# The Zhu–Nakamura reduction: one Stokes constant for a linear curve crossing

Two atoms collide with reduced mass $\mu$ and total energy $E$. Two electronic states take part, for example a neutral pair and an ion pair. In the diabatic basis each state keeps its electronic character, so the nuclear kinetic energy is diagonal and a potential matrix element $V$ couples the states.

The linear model takes $V>0$ as constant and the two potentials as straight lines $E_X-F_jx$, where $x$ is the displacement from the crossing and $E_X$ is the crossing energy. The nuclear wave functions obey

$$-\frac{\hbar^2}{2\mu}\frac{d^2u_j}{dx^2}-F_jx\,u_j+Vu_{3-j}=(E-E_X)\,u_j,\qquad j=1,2. \tag{1}$$

The forces $F_j$ are nonzero and unequal. The labels and the direction of $x$ are chosen so that $F_1>0$ and $F_1>F_2$. Define

$$F=\sqrt{|F_1F_2|},\qquad \Delta F=F_1-F_2,\qquad s=\operatorname{sign}(F_1F_2),$$

$$a^2=\frac{\hbar^2F\,\Delta F}{16\mu V^3},\qquad b^2=\frac{(E-E_X)\,\Delta F}{2FV}. \tag{2}$$

Here $a>0$, while $b^2$ has the sign of $E-E_X$. For $E>E_X$, $b$ is its positive root. "Threshold" means $E=E_X$, and an asterisk denotes complex conjugation.

## Problem 1. Go to momentum space

Transform (1) into two first-order equations whose parameters are $a^2$, $b^2$ and $s$.

**Solution.** Write $u_j(x)=\int\phi_j(k)e^{ikx}dk$. Multiplication by $x$ becomes $i\,d/dk$, so

$$iF_j\frac{d\phi_j}{dk}=K\phi_j+V\phi_{3-j},\qquad K=\frac{\hbar^2k^2}{2\mu}-(E-E_X).$$

With $Q(k)=\int_0^kK\,dk'$, remove a common phase and rescale each component:

$$\phi_j=\frac{c_j}{\sqrt{|F_j|}}\exp\left[-\frac i2\left(\frac1{F_1}+\frac1{F_2}\right)Q\right].$$

Since $1/F_1-1/F_2=-s\,\Delta F/F^2$, the new components satisfy

$$i\frac{dc_1}{dk}=-\frac{s\,\Delta F\,K}{2F^2}c_1+\frac VFc_2,\qquad i\frac{dc_2}{dk}=\frac{sV}{F}c_1+\frac{s\,\Delta F\,K}{2F^2}c_2.$$

Introduce the dimensionless momentum $z=2sVk/F$. By (2), the combination $w=\Delta F\,K/(2FV)$ equals $a^2z^2-b^2$. With a prime for $d/dz$, the column $c=(c_1,c_2)^{\mathsf T}$ obeys

$$ic'=Hc,\qquad H=\frac12\begin{pmatrix}-w&s\\1&w\end{pmatrix},\qquad w=a^2z^2-b^2. \tag{3}$$

## Problem 2. Find one equation and one conserved quantity

Eliminate $c_2$ from (3), and find a quadratic form that is constant along the real $z$ axis.

**Solution.** Differentiating (3) gives $c''=-iH'c-H^2c$. Both matrices on the right are diagonal: $H^2$ is $(w^2+s)/4$ times the unit matrix, and $H'=\operatorname{diag}(-a^2z,\,a^2z)$. The component $y=c_1$ therefore satisfies

$$y''+\left[\frac s4-ia^2z+\frac{(a^2z^2-b^2)^2}{4}\right]y=0. \tag{4}$$

The first row of (3) returns $c_2$ from $y$ and $y'$, so (3) and (4) are equivalent.

Let $\eta=\operatorname{diag}(1,s)$. For real $z$ the matrix $\eta H$ is real and symmetric. Hence $(c^\dagger\eta c)'=ic^\dagger(H^\dagger\eta-\eta H)c=0$, that is,

$$|c_1|^2+s|c_2|^2=\text{constant}. \tag{5}$$

## Problem 3. Identify the incoming and outgoing waves

Express the scattering matrix through the transfer matrix of (3) along the real axis.

**Solution.** Separate the fast phase by writing $c_1=A_1e^{i\theta}$ and $c_2=A_2e^{-i\theta}$, with $\theta=a^2z^3/6-b^2z/2$. Because $\theta'=w/2$,

$$iA_1'=\frac s2e^{-2i\theta}A_2,\qquad iA_2'=\frac12e^{2i\theta}A_1. \tag{6}$$

Integration by parts shows that the change of $A_j$ beyond a large $|z|$ is of order $z^{-2}$. The limits $A^\pm$ at $z\to\pm\infty$ thus exist, and they define the transfer matrix $T$ by $A^+=TA^-$.

The coefficient matrix of (6) has zero trace, so $\det T=1$. Equation (5) gives $T^\dagger\eta T=\eta$, or $T^{-1}=\eta T^\dagger\eta$. Comparing entries,

$$T_{22}=T_{11}^*,\qquad T_{12}=-sT_{21}^*. \tag{7}$$

Undoing the substitutions gives $\phi_j=|F_j|^{-1/2}A_je^{-iQ/F_j}$. By stationary phase, a large wave number $k$ contributes to $u_j$ at $x=K/F_j$. Its flux there is $|A_j|^2$ times a constant that is the same for both channels. A channel with $F_j>0$ extends to $x\to+\infty$, so its wave comes in with $k<0$ and leaves with $k>0$. For $F_j<0$ the directions are reversed.

The reduced scattering matrix $S$ maps incoming amplitudes $A_j$ to outgoing ones. "Reduced" means that the phases of the uncoupled channels are left out.

For $s=+1$ both waves enter at $z=-\infty$, so $S=T$.

For $s=-1$, $z$ and $k$ have opposite signs. The incoming amplitudes are $(A_1^+,A_2^-)$ and the outgoing ones are $(A_1^-,A_2^+)$. Solving $A^+=TA^-$ for the latter gives

$$S=\frac1{T_{11}}\begin{pmatrix}1&-T_{12}\\T_{21}&1\end{pmatrix}. \tag{8}$$

In both cases (5) equates the total incoming and outgoing fluxes, so $S$ is unitary. The probability of changing channel is $P=|S_{21}|^2$. For $s=-1$ the channels lie on opposite sides of the crossing, and $P$ is a transmission probability.

## Problem 4. Reduce the scattering matrix to one constant

Continue the solutions through the upper half of the complex $z$ plane. Use symmetry and unitarity to express $S$ through a single complex number.

**Solution.** The coefficients of (3) are polynomials, so its solutions are entire functions and $T$ does not depend on the path. On the curves $\operatorname{Im}\theta=0$ both exponentials $e^{\pm i\theta}$ have unit modulus. Four such curves run to infinity along $\arg z=0,\ \pi/3,\ 2\pi/3,\ \pi$. They bound three sectors, numbered from the right. The exponential $e^{-i\theta}$ grows in sectors 1 and 3, and $e^{i\theta}$ grows in sector 2.

The Stokes rule for linear equations with polynomial coefficients relates the limiting amplitudes on neighbouring curves. The amplitude of the growing exponential is unchanged across a sector. The amplitude of the decaying one changes by a constant times the growing amplitude. Call this constant $-U_n$ when sector $n$ is crossed clockwise; the $U_n$ are the Stokes constants. Going from $-\infty$ to $+\infty$,

$$T=\begin{pmatrix}1&-U_1\\0&1\end{pmatrix}\begin{pmatrix}1&0\\-U_2&1\end{pmatrix}\begin{pmatrix}1&-U_3\\0&1\end{pmatrix}=\begin{pmatrix}1+U_1U_2&-U_1-U_3-U_1U_2U_3\\-U_2&1+U_2U_3\end{pmatrix}.$$

*Symmetry.* The matrix $H$ is even in $z$ and has real coefficients. If $c(z)$ is a solution, so is $[c(-z^*)]^*$. This reflection exchanges sectors 1 and 3, reverses the direction of crossing and conjugates the amplitudes. The third factor of $T$ is therefore the inverse of the conjugated first factor, and the middle factor is the inverse of its own conjugate:

$$U_3=-U_1^*,\qquad U_2^*=-U_2.$$

*Unitarity.* The second relation in (7) now reads $-U_1+U_1^*+|U_1|^2U_2=-sU_2$. Provided $s+|U_1|^2\neq0$,

$$U_2=\frac{U_1-U_1^*}{s+|U_1|^2}. \tag{9}$$

The first relation in (7) is then satisfied as well, and $U_1(a^2,b^2,s)$ fixes the whole matrix. Write $\psi=\arg U_1$.

For slopes of the same sign, $s=+1$,

$$S=\begin{pmatrix}1+U_1U_2&-U_2\\-U_2&1-U_1^*U_2\end{pmatrix},\qquad p=\frac1{1+|U_1|^2},\qquad P=4p(1-p)\sin^2\psi. \tag{10}$$

For slopes of opposite sign, $s=-1$, equation (8) gives

$$S=\frac1{1+U_1U_2}\begin{pmatrix}1&-U_2\\-U_2&1\end{pmatrix},\qquad p=1-|U_1|^2,\qquad P=\frac{4(1-p)\sin^2\psi}{p^2+4(1-p)\sin^2\psi}. \tag{11}$$

The middle entries define $p$, and both can be written as $p=(1+s|U_1|^2)^{-s}$. For $s=-1$, $p$ lies between 0 and 1 when $|U_1|\le1$. Equations (9) to (11) rest on the premises of (1) and on the proviso before (9), with no restriction on the size of $a$ or the sign of $b^2$.

## Problem 5. Take the limit of large b

Show that $p$ tends to $\exp[-\pi/(4ab)]$ well above threshold, for either sign $s$.

**Solution.** For $b^2>0$ the diagonal elements of $H$ are equal at $z=\pm b/a$. These are the two momenta with which the nuclei can pass $x=0$. Near the right-hand point put $\zeta=z-b/a$, so that $w\simeq2ab\,\zeta$.

The coupling acts within a range of $|\zeta|$ set by the larger of $(ab)^{-1}$ and $(ab)^{-1/2}$. This range is small compared with $b/a$ under the premises

$$b^2\gg1,\qquad b^3\gg a.$$

Both are met when $b\to\infty$ at fixed $ab$. Outside the range, the solutions follow the eigenvalues of $H$, which are $\mp\frac12\sqrt{w^2+s}\simeq\mp[w/2+s/(4w)]$. Integrating them over $\zeta$ gives

$$c_1\simeq B_1\zeta^{i\nu}e^{iab\zeta^2/2},\qquad c_2\simeq B_2\zeta^{-i\nu}e^{-iab\zeta^2/2},\qquad \nu=\frac{s}{8ab},$$

with $0\le\arg\zeta\le\pi$.

The curve $\operatorname{Im}\theta=0$ that ends along $\arg z=\pi/3$ leaves $z=b/a$ vertically. Sector 1 therefore begins as the first quadrant of $\zeta$. The factors that convert $B_j$ into the limiting amplitudes $A_j$ can be evaluated along the real axis to the right of $b/a$, where they are pure phases. The Stokes constant of the first quadrant thus has modulus $|U_1|$.

Choose the solution with $B_1=0$ and $B_2=1$ on the left, where $\arg\zeta=\pi$ and hence $|c_2|^2=e^{2\pi\nu}$. In the second quadrant the growing component is $c_1$. Its amplitude is zero, so nothing changes there. Crossing the first quadrant leaves $B_2=1$ and produces $|B_1|=|U_1|$. Equating the conserved form (5) on the two sides gives

$$se^{2\pi\nu}=|U_1|^2+s,\qquad\text{or}\qquad 1+s|U_1|^2=e^{2\pi\nu}.$$

Raise this to the power $-s$. With the speed $v$ at the crossing defined by $E-E_X=\mu v^2/2$, equation (2) gives $ab=\frac{1}{8}\,\hbar v\,\Delta F/V^2$, and so

$$p\to\exp\left(-\frac{\pi}{4ab}\right)=\exp\left(-\frac{2\pi V^2}{\hbar v\,\Delta F}\right). \tag{12}$$

This is the Landau–Zener probability of staying on the same diabatic curve in one passage.

## Problem 6. Obtain the Stokes constant near threshold

The premises of (12) exclude $b=0$. Find $U_1$ to first order in the coupling, for either sign of $b^2$.

**Solution.** Rescale with $g=a^{-2/3}$, $t=z/g$ and $\xi=gb^2$. Then $2\theta=t^3/3-\xi t$, and the coupling in (6) acquires the factor $g$, which is proportional to $V$. The scaled energy does not contain $V$:

$$\xi=\frac{E-E_X}{W},\qquad W=\left(\frac{\hbar^2F^4}{2\mu\,\Delta F^2}\right)^{1/3}. \tag{13}$$

Expand in $g$ at fixed $\xi$. To first order, set $A_2=1$ in (6). The change of $A_1$ across sector 1 is $-U_1$, so

$$U_1=\frac{isg}{2}\int e^{-i(t^3/3-\xi t)}\,dt,$$

taken from infinity along $\arg t=\pi/3$ to $+\infty$. The integrand decays in sector 2, so the path can be moved to run down the imaginary axis and then out along the real axis. The integral becomes

$$-i\int_0^\infty e^{-\tau^3/3-\xi\tau}d\tau+\int_0^\infty\left[\cos\left(\frac{t^3}{3}-\xi t\right)-i\sin\left(\frac{t^3}{3}-\xi t\right)\right]dt.$$

By the integral representations of the Airy functions, the cosine term is $\pi\operatorname{Ai}(-\xi)$ and the other two terms sum to $-i\pi\operatorname{Bi}(-\xi)$. Therefore

$$U_1=\frac{s\pi g}{2}\left[\operatorname{Bi}(-\xi)+i\operatorname{Ai}(-\xi)\right]. \tag{14}$$

Under the premises $g\ll1$ and $|U_1|^2\ll1$, equations (10) and (11) agree through order $g^2$. They give $1-p=|U_1|^2$ and $P=4(\operatorname{Im}U_1)^2$, that is,

$$1-p=\frac{\pi^2g^2}{4}\left[\operatorname{Ai}^2(-\xi)+\operatorname{Bi}^2(-\xi)\right],\qquad P=\pi^2g^2\operatorname{Ai}^2(-\xi). \tag{15}$$

For large $\xi$ the bracket tends to $1/(\pi\sqrt\xi)$. Then $1-p\to\pi g^2/(4\sqrt\xi)=\pi/(4ab)$, which is the first term in the expansion of (12). Since $b^3/a=\xi^{3/2}$, the second premise of Problem 5 amounts to $E-E_X\gg W$.

## Problem 7. A model LiH ionic–covalent crossing near threshold

Take masses of 7 amu for Li and 1 amu for H. In the model, state 1 is the covalent pair Li + H with a flat potential at zero energy. State 2 is the ion pair Li⁺ + H⁻ with potential $D-e^2/(4\pi\epsilon_0R)$ at separation $R$. Assume a crossing radius $R_X$ of 1.2 nm and a coupling $V$ of 2 meV. All results below belong to this model.

(a) Linearise the crossing for the partial waves with angular momentum quantum numbers $\ell$ = 100 and $\ell$ = 300.

(b) Find $p$ and $P$ near threshold through order $g^2$, and compare with (12).

(c) Keep the forces and coupling of the higher partial wave, but use the masses of Si and F, 28 amu and 19 amu, as a model ion pair of a fluorine etch plasma. Find $W$ and the threshold value of $P$.

**Solution.** (a) The curves cross at $R_X$ when $D=e^2/(4\pi\epsilon_0R_X)$, which is 1.20 eV. Add the centrifugal energy $\hbar^2\ell(\ell+1)/(2\mu R^2)$ to both curves and put $x=R-R_X$. The values and slopes at $x=0$ give

$$E_X=\frac{\hbar^2\ell(\ell+1)}{2\mu R_X^2},\qquad F_1=\frac{2E_X}{R_X},\qquad F_2=\frac{2E_X-D}{R_X}.$$

The reduced mass is 0.875 amu, and $\Delta F=D/R_X$ is 1.00 eV/nm for every $\ell$. The slopes have opposite signs for $0<E_X<D/2$ and the same sign for $E_X>D/2$.

| Quantity | $\ell$ = 100 | $\ell$ = 300 |
|---|---|---|
| $E_X$ (eV) | 0.168 | 1.50 |
| $F_1$ (eV/nm) | 0.279 | 2.50 |
| $F_2$ (eV/nm) | −0.721 | 1.50 |
| $s$ | −1 | +1 |
| $a^2$ | 167 | 721 |
| $g$ | 0.181 | 0.112 |
| $W$ (meV) | 9.89 | 69.3 |

The lower partial wave is described by (11). There $P$ is the probability that atoms approaching on the covalent curve continue inward on the ionic curve.

The higher partial wave is described by (10). At the energies used below, $E$ exceeds $D$, so the ions can separate and $P$ is the probability of ion-pair formation. Because $S$ is symmetric, it is also the probability of the reverse process, mutual neutralisation.

(b) Equations (13) and (15), with $b^2=\xi/g$ in the Landau–Zener column, give:

| $\ell$ | $\xi$ | $E-E_X$ (meV) | $1-p$ from (15) | $1-e^{-\pi/(4ab)}$ | $P$ from (15) |
|---|---|---|---|---|---|
| 100 | −1 | −9.89 | 0.120 | not defined | 0.00595 |
| 100 | 0 | 0 | 0.0410 | tends to 1 | 0.0410 |
| 100 | 1 | 9.89 | 0.0242 | 0.0255 | 0.0932 |
| 100 | 4 | 39.6 | 0.0129 | 0.0128 | 0.00160 |
| 300 | −1 | −69.3 | 0.0453 | not defined | 0.00225 |
| 300 | 0 | 0 | 0.0155 | tends to 1 | 0.0155 |
| 300 | 1 | 69.3 | 0.00913 | 0.00972 | 0.0352 |
| 300 | 4 | 277 | 0.00487 | 0.00487 | 6.06 × 10⁻⁴ |

At $\xi=4$ the two values of $1-p$ agree within 1 percent for both partial waves. At threshold the exponential (12) would give $p=0$, whereas the Stokes constant gives $p$ = 0.959 for the lower wave and 0.985 for the higher one. Since $\operatorname{Bi}(0)=\sqrt3\operatorname{Ai}(0)$, the threshold phase has $\sin^2\psi=1/4$, and $P$ equals $1-p$ there to this order. At $\xi=-1$ the crossing is classically out of reach, and the nonzero $P$ is a tunnelling probability.

The phase of $U_1$ also locates the zeros of $P$, which occur where $U_1$ is real. By (14) the first lies at $\xi$ = 2.34. This is 23.1 meV above threshold for the lower wave, which is then totally reflected. It is 162 meV above threshold for the higher wave, which then forms no ion pairs.

The plot below shows $P$ and $1-p$ from (15) above threshold for the lower wave, with $\ell$ = 100 and $g$ = 0.181, together with the Landau–Zener value of $1-p$ from (12). The two curves for $1-p$ nearly coincide beyond $\xi\approx1$, but towards threshold the Landau–Zener curve rises steeply while the result of (15) stays small. As the phase $\psi$ turns with energy, $P$ oscillates between zero and the envelope $4(1-p)$.

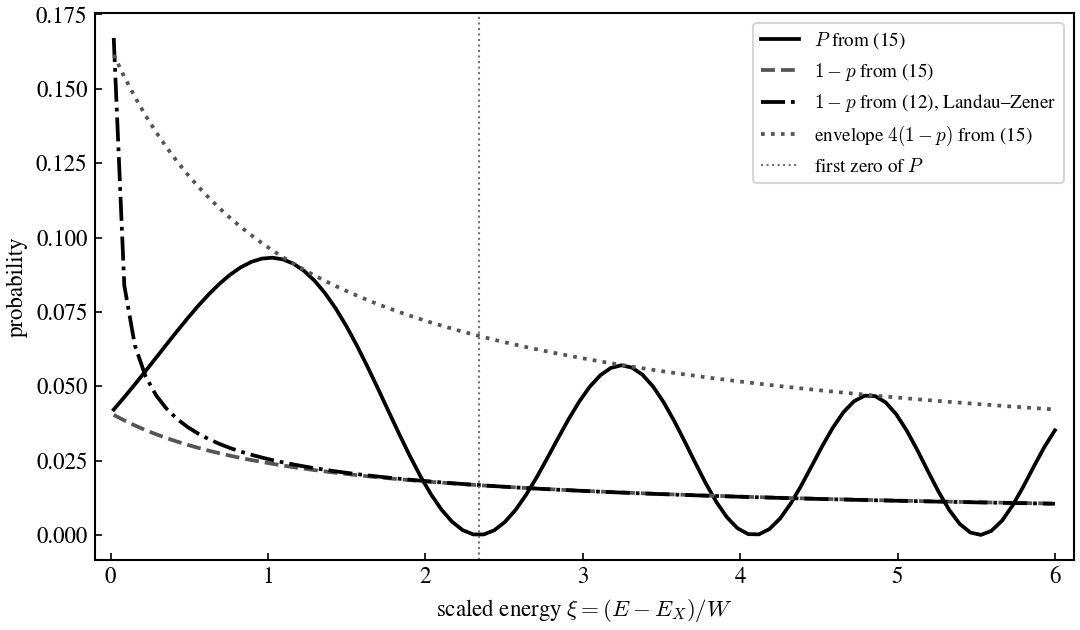

(c) At fixed forces and coupling, $a^2\propto1/\mu$. Hence $g^2\propto\mu^{2/3}$ and $W\propto\mu^{-1/3}$. The reduced mass rises to 11.3 amu, so the energy scale $W$ narrows from 69.3 meV to 29.5 meV. Through order $g^2$, the threshold probability of ion-pair formation or neutralisation rises from 0.0155 in the LiH model to 0.0852 in the plasma model.